# Appendix A. The Scharfetter–Gummel flux on three nodes

## A.1 Premises and conventions

Electrons move along $x$ in a homogeneous semiconductor at uniform temperature $T$. They obey Boltzmann statistics, their mobility $\mu$ is constant, and the state is steady, with no generation or recombination. The elementary charge $q$ is positive, $\psi$ is the electrostatic potential, and $E=-\psi'$ is the field, a prime denoting $d/dx$. The conventional electron current density $J$ is counted positive along $+x$.

With the thermal voltage $V_T=k_BT/q$, the Einstein relation reads $D=\mu V_T$. In terms of the electron density $n$ and the reduced potential $u=\psi/V_T$, the drift-diffusion and continuity equations are

$$J=q\mu nE+qDn'=qD\,(n'-nu'),\qquad J'=0. \tag{A1}$$

A mesh has nodes $x_i$ with values $n_i$ and $\psi_i$. The edge between nodes $i$ and $i+1$ has length $h$ and carries the reduced potential step

$$d=u_{i+1}-u_i=\frac{\psi_{i+1}-\psi_i}{V_T}.$$

For $d>0$ electrons drift towards node $i+1$, and the drift contribution to $J$ is negative.

## A.2 The flux on one edge

Multiplying (A1) by $e^{-u}$ gives $(ne^{-u})'=Je^{-u}/(qD)$. Since $J$ is constant, integration between two points $a$ and $b$ yields, for any potential,

$$J=qD\,\frac{n_be^{-u_b}-n_ae^{-u_a}}{\int_a^b e^{-u}\,dx}. \tag{A2}$$

Define the Bernoulli function by

$$B(y)=\frac{y}{e^y-1},\qquad \frac{1}{B(y)}=\int_0^1e^{yt}\,dt. \tag{A3}$$

The integral form shows that $B(0)=1$ and that $B$ is positive and strictly decreasing on the whole real axis. The first form gives

$$B(-y)=e^yB(y)=B(y)+y. \tag{A4}$$

Now let the field be constant on an edge, so that $u=u_i+d\,(x-x_i)/h$. The integral in (A2) over this edge is $he^{-u_i}/B(-d)$, and hence $J=(qD/h)B(-d)(n_{i+1}e^{-d}-n_i)$. By (A4) this is the Scharfetter–Gummel flux,

$$\boxed{J=\frac{qD}{h}\left[B(d)\,n_{i+1}-B(-d)\,n_i\right]}. \tag{A5}$$

The derivation requires $J$, $\mu$ and $E$ to be constant on the edge and places no restriction on the size of $d$.

Three special cases fix the meaning of the signs. At $d=0$, (A5) is the diffusion current $qD(n_{i+1}-n_i)/h$. For equal densities $n$, (A4) reduces it to the drift current $-(qD/h)\,nd=q\mu nE$. It vanishes when $n_{i+1}=n_ie^d$, which is the Boltzmann relation of equilibrium.

## A.3 The three-node model

When both end densities are prescribed, three nodes are the fewest for which the continuity equation determines an unknown. Place them at $x=0$, $h$ and $2h$, fix positive densities $n_0$ and $n_2$, and set $\psi_0=0$ and $\psi_2=V$. Thus $V$ is the electrostatic potential difference between the ends. Write the steps on the two edges as

$$d_1=d-s,\qquad d_2=d+s,\qquad d=\frac{V}{2V_T}.$$

Here $d$ is the mean step, and $s$ measures the kink of the potential at the middle node, where $u_1=d-s$.

Continuity requires the two edge currents to be equal:

$$B(d_1)n_1-B(-d_1)n_0=B(d_2)n_2-B(-d_2)n_1.$$

Solving for $n_1$ and inserting the result in either flux gives

$$n_1=\frac{B(-d_1)\,n_0+B(d_2)\,n_2}{B(d_1)+B(-d_2)}, \tag{A6}$$

$$J=\frac{qD}{h}\,\frac{B(d_1)B(d_2)\,n_2-B(-d_1)B(-d_2)\,n_0}{B(d_1)+B(-d_2)}. \tag{A7}$$

All four coefficients in (A6) are positive, so $n_1$ is positive for every pair of steps.

For a uniform field, $s=0$, the common denominator is $B(d)(1+e^d)$. With the identity $B(2d)=2B(d)/(1+e^d)$, the solution becomes

$$n_1=n_0+\frac{n_2-n_0}{1+e^d},\qquad J=\frac{qD}{2h}\left[B(2d)\,n_2-B(-2d)\,n_0\right]. \tag{A8}$$

The current has the form (A5) for a single edge of length $2h$ and step $2d$. Eliminating the middle node therefore reproduces the same flux law.

The continuum problem can be solved independently. For a uniform field, (A1) gives $n''=(d/h)\,n'$, whose solution with the same end densities is

$$n(x)=n_0+(n_2-n_0)\,\frac{e^{xd/h}-1}{e^{2d}-1}, \tag{A9}$$

with $d=0$ understood as a limit. At $x=h$ the fraction equals $1/(1+e^d)$. Substitution in (A1) gives $J=(qD/2h)[B(2d)(n_2-n_0)-2d\,n_0]$, which is the current in (A8) by (A4). The three-node model thus returns the exact midpoint density and the exact current at every uniform field.

## A.4 The model singles out the Bernoulli function

Consider any edge flux that is linear in the two nodal densities and gives the drift current when they are equal. It can be written with one weight $w$, which may depend on $d$:

$$J=\frac{qD}{h}\left[w\,n_{i+1}-(w+d)\,n_i\right]. \tag{A10}$$

On the three nodes, with a uniform field and $2w+d\neq0$, continuity gives

$$n_1=n_0+\theta\,(n_2-n_0),\qquad \theta=\frac{w}{2w+d},\qquad J=\frac{qD}{h}\left[w\theta\,(n_2-n_0)-d\,n_0\right]. \tag{A11}$$

For $n_2\neq n_0$, agreement with (A9) at the midpoint requires $\theta=1/(1+e^d)$, that is, $w(e^d-1)=d$. For $d\neq0$ the unique solution is $w=B(d)$.

Two other weights follow from replacing $n'$ in (A1) by $(n_{i+1}-n_i)/h$. The central flux uses the mean density $(n_i+n_{i+1})/2$ in the drift term. The upwind flux, written here for $d>0$, uses the density $n_i$ at the node from which the electrons drift.

| Flux | Weight $w$ | Midpoint fraction $\theta$ |
|---|---|---|
| Scharfetter–Gummel | $B(d)$ | $1/(1+e^d)$ |
| Central | $1-d/2$ | $(2-d)/4$ |
| Upwind | $1$ | $1/(2+d)$ |

The expansion $1/(1+e^d)=1/2-d/4+d^3/48+\dots$ shows that the leading error in $\theta$ is $-d^3/48$ for the central flux and $+d^2/8$ for the upwind flux. At large $d$ the upwind fraction falls as $1/d$, whereas the continuum fraction falls as $e^{-d}$. The central fraction is negative for $d>2$, and for $n_2>n_0$ the central density itself is negative when

$$d>d_c=2+\frac{4n_0}{n_2-n_0}. \tag{A12}$$

The comparison with the continuum midpoint value is shown in the figure, where the fraction $\theta$ of (A11) is plotted against the step $d$ for the three weights in a uniform field; it does not depend on the end densities. All three curves leave $\theta=1/2$ with the same slope, but only the Scharfetter–Gummel curve coincides with the continuum result at every step. The upwind fraction lies above it and decays too slowly, while the central fraction lies below it and changes sign at $d=2$.

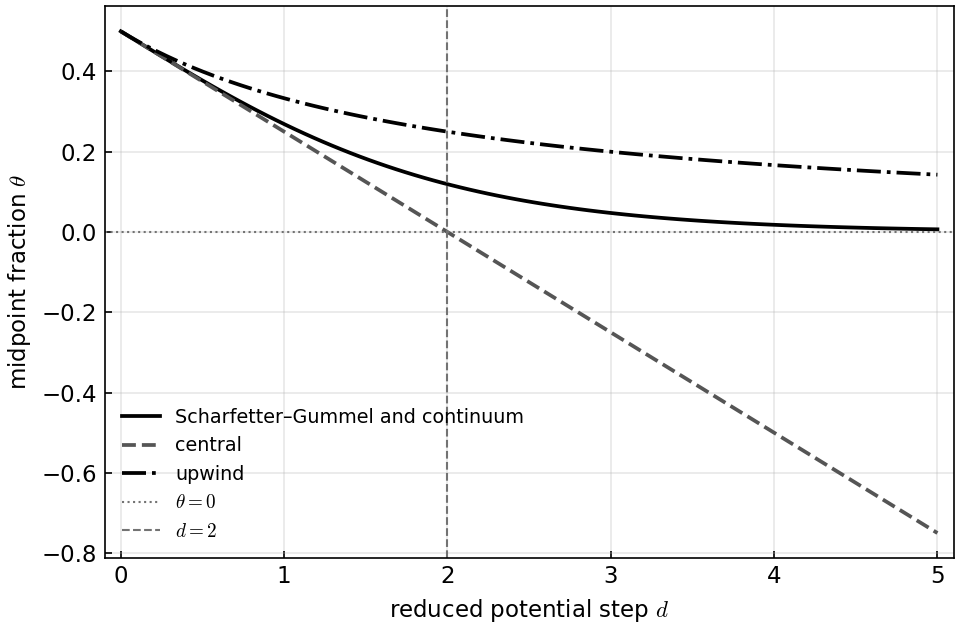

## A.5 Numbers for a model drift layer

Let the three nodes represent a segment of a 4H-SiC drift layer at $T$ = 500 K, with $h$ = 250 nm. The mobility $\mu$ = 300 cm²/(V s), the donor density $N_D$ = 10¹⁵ cm⁻³ and the end density $n_2$ = 10¹⁷ cm⁻³ are assumed parameters, and $n_0=N_D$. The results below belong to this model and are not measured properties of the material. The thermal voltage is 43.1 mV, and $D$ = 12.9 cm²/s.

First prescribe a uniform field. By (A2) the continuum current vanishes at

$$V_{\rm eq}=V_T\ln(n_2/n_0),$$

which is 0.198 V, and it is negative for $V>V_{\rm eq}$. At equilibrium the step is $d$ = 2.30, and (A8) gives $n_1=\sqrt{n_0n_2}$. A second case has $V$ = 0.4 V, for which $d$ = 4.64 and the field magnitude is 8 kV/cm. Equation (A11) gives the following values.

| $V$ (V) | Flux | $n_1$ (cm⁻³) | $J$ (A/cm²) |
|---|---|---|---|
| 0.198 | Scharfetter–Gummel and continuum | 1.00 × 10¹⁶ | 0 |
| 0.198 | Central | −6.49 × 10¹⁵ | −96.9 |
| 0.198 | Upwind | 2.40 × 10¹⁶ | 1720 |
| 0.4 | Scharfetter–Gummel and continuum | 1.95 × 10¹⁵ | −381 |
| 0.4 | Central | −6.44 × 10¹⁶ | 6770 |
| 0.4 | Upwind | 1.59 × 10¹⁶ | 850 |

Both steps exceed $d_c$ = 2.04, so the central density is negative in both cases. The central and upwind fluxes each carry a current in equilibrium, and at the higher voltage each gives a current of the wrong sign. The upwind density stays positive, but at the higher voltage it is too large by a factor of 8.18.

## A.6 Coupling to Poisson's equation

The kink $s$ is fixed by Poisson's equation. Take fully ionised donors, no holes and a constant permittivity $\varepsilon$, so that $\varepsilon\psi''=q(n-N_D)$. Integrate over the box $h/2<x<3h/2$ and assign the density $n_1$ to the whole box:

$$\varepsilon\,\frac{\psi_2-2\psi_1+\psi_0}{h}=qh\,(n_1-N_D).$$

This is Gauss's law for a sheet of charge $qh(N_D-n_1)$ per unit area at the middle node. The potential of such a sheet is linear on each edge, as (A5) requires. Since $\psi_2-2\psi_1+\psi_0=2sV_T$, the coupled problem reduces to one equation,

$$2s=\frac{h^2}{\lambda^2}\left[\frac{n_1(s)}{N_D}-1\right],\qquad \lambda^2=\frac{\varepsilon V_T}{qN_D}, \tag{A13}$$

where $\lambda$ is the Debye length and $n_1(s)$ is given by (A6).

Raising $s$ lowers $d_1$ and raises $d_2$. Because $B$ is strictly decreasing, both terms in the numerator of (A6) then fall and both terms in its denominator rise. The right side of (A13) is therefore continuous and decreasing in $s$, while the left side increases from $-\infty$ to $+\infty$. There is one and only one solution for every $V$ and $h$, and its density is positive.

With an assumed relative permittivity of 10, the Debye length is 154 nm and $h^2/\lambda^2$ = 2.62. At $V$ = 0.4 V the root is $s$ = 0.500, so that $d_1$ = 4.14 and $d_2$ = 5.14. Equations (A6) and (A7) give $n_1$ = 1.38 × 10¹⁵ cm⁻³ and $J$ = −341.0 A/cm². Quadrature of (A2) over the same kinked potential gives −341.0 A/cm². The sheet is negatively charged and weakens the field on the first edge, and the current is 0.895 times its uniform-field value.

## A.7 Comparison with the general statement

Take a chain of $M$ edges with prescribed end densities. Edge $k$ joins nodes $k-1$ and $k$ and has length $h_k$ and step $d_k$. Define

$$\nu_k=n_ke^{-u_k},\qquad \ell_k=\frac{h_k\,e^{-u_{k-1}}}{B(-d_k)}.$$

Equation (A5) becomes $\nu_k-\nu_{k-1}=J\ell_k/(qD)$. Continuity makes $J$ the same on all edges, and summation gives

$$J=qD\,\frac{\nu_M-\nu_0}{\sum_{k=1}^{M}\ell_k},\qquad \nu_j=\nu_0+(\nu_M-\nu_0)\,\frac{\sum_{k=1}^{j}\ell_k}{\sum_{k=1}^{M}\ell_k}. \tag{A14}$$

For two edges of equal length these are (A7) and (A6). Every $\ell_k$ is positive, so each $\nu_j$ lies between $\nu_0$ and $\nu_M$, and all nodal densities are positive. If the potential is linear on each edge, $\ell_k$ equals the integral of $e^{-u}$ over that edge, and (A14) coincides with (A2). The agreement found on three nodes thus holds for any number of edges, of any lengths and with any steps.

For a curved potential, compare the continuum current $J$ with the current $J_{\rm SG}$ of (A14), at the same nodal potentials and end densities. The numerators of (A2) and (A14) are equal, so both currents vanish together in equilibrium, whatever the curvature. Let $u$ be twice continuously differentiable on each edge, with $\lvert u''\rvert\le K$, and let $h$ be the greatest edge length. By the error formula for linear interpolation, $u$ differs from its interpolant by at most $Kh^2/8$. Bounding the integrand of (A2) accordingly gives, out of equilibrium,

$$e^{-Kh^2/8}\le\frac{J}{J_{\rm SG}}\le e^{Kh^2/8}. \tag{A15}$$

The bound depends on the curvature and is independent of the steps $d_k$.

As an example, take one edge whose charge is that of the donors alone, so that $u''=-1/\lambda^2$. With $t=(x-x_i)/h$ and $\kappa=h^2/\lambda^2$, the potential is $u=u_i+td+\kappa t(1-t)/2$, and

$$\frac{J}{J_{\rm SG}}=\left[B(-d)\int_0^1e^{-td-\kappa t(1-t)/2}\,dt\right]^{-1}. \tag{A16}$$

The curvature term lowers the integrand, so this ratio exceeds one. For the model layer at a fixed mean field of magnitude 8 kV/cm, successive halving of the edge gives:

| $h$ (nm) | $d$ | $J/J_{\rm SG}$ from (A16) | Upper bound $e^{\kappa/8}$ |
|---|---|---|---|
| 250 | 4.64 | 1.1749 | 1.3883 |
| 125 | 2.32 | 1.0513 | 1.0855 |
| 62.5 | 1.16 | 1.0134 | 1.0207 |
| 31.25 | 0.580 | 1.0034 | 1.0051 |

As $h\to0$ at fixed mean field, the normalised weight $B(-d)e^{-td}$ tends to one, and the mean of $t(1-t)/2$ over the edge tends to $1/12$. The leading term of $J/J_{\rm SG}-1$ is therefore $h^2/(12\lambda^2)$. The flux error on this edge is of second order in its length and, at that order, proportional to the space charge on it.